A capacitor layer in a chip is charged and discharged over and over, and whatever energy does not return to the source becomes heat. Loss per cycle is therefore a design number: divide it by the cycle time and you have the heating power. To learn where the loss comes from, keep the voltage range fixed, change only the duration of the sweep, and plot both on logarithmic axes. In the model drawn here, each cause then has its own slope.

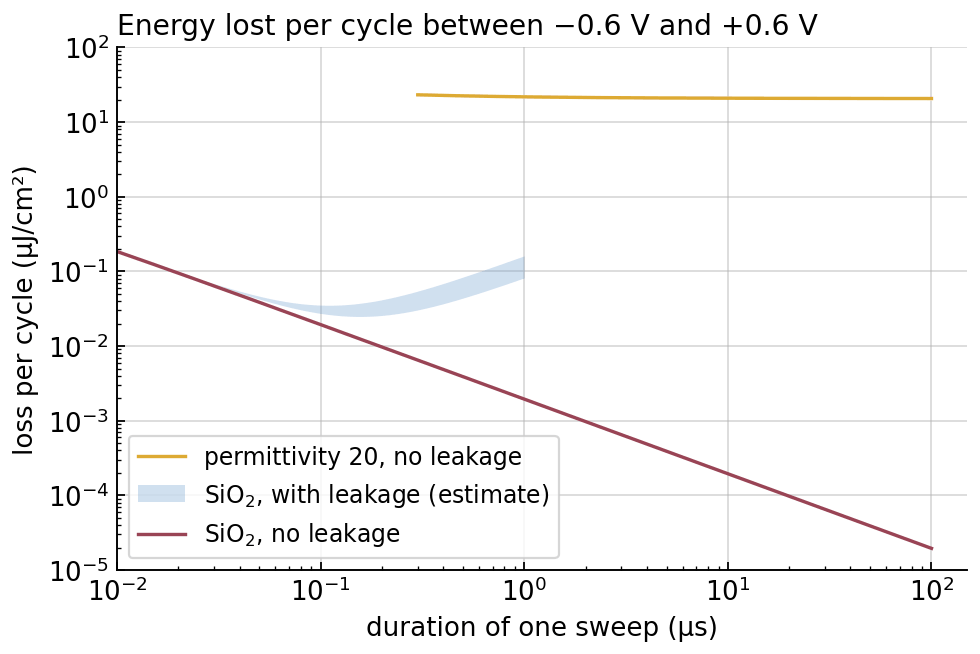

The curves are calculated for a 10 nm ferroelectric film, with rough values for hafnium zirconium oxide, in series with 2 nm of an ordinary insulator. The film is assumed to polarize uniformly, with an assumed internal friction that acts like a resistor.

**Slope −1: friction.** Follow the dark red line over any factor of ten in duration and count the decades it drops. Each sweep moves the same charge, so a sweep of duration $T$ needs a current proportional to $1/T$. Resistive power goes as $1/T^2$, and over a time $T$ the loss goes as $1/T$.

**Slope 0: jumps.** The yellow line hardly responds to the setting. With an insulator of permittivity 20, the stack reaches voltages where its state ceases to be stable, and the charge jumps however patiently the source is turned. There are two jumps per cycle, so each costs half the plateau. At 1 µs per sweep, a cycle takes 2 µs, and the heating is about 10 W/cm². This stack is only a contrast: with 0.6 V from the source, the film's voltage is reversed and the insulator has to carry about 1.8 V, while 2 nm of such a material breaks down at roughly 1 V.

**Slope +1: leakage.** Current leaking through the SiO₂ flows for as long as voltage is applied, so its loss grows with $T$. The blue band, a rough estimate, bends towards this slope on the right.

Where friction and leakage compete, the total is

$$L=\frac{A}{T}+BT,$$

with $A$ set by friction and $B$ by leakage. It is smallest at $T=\sqrt{A/B}$, where the two terms are equal. You can check this on the figure: at the lowest point of either edge of the band, the edge lies at twice the height of the red line directly below.

The formula also tells you what a shifted minimum means. Make friction ten times larger, and the best duration grows by $\sqrt{10}\approx3.2$. Make leakage ten times smaller, and it grows by exactly the same factor. The height separates the two cases, since the minimum loss is $2\sqrt{AB}$: it rises 3.2-fold in the first and falls 3.2-fold in the second.

A measured plateau is harder to read. A real hafnia film probably splits into domains, and domain walls that move in jumps would also give a loss that slow sweeping cannot remove. Even without jumps, many frictional processes with widely spread response times can keep the loss nearly level over a range of durations.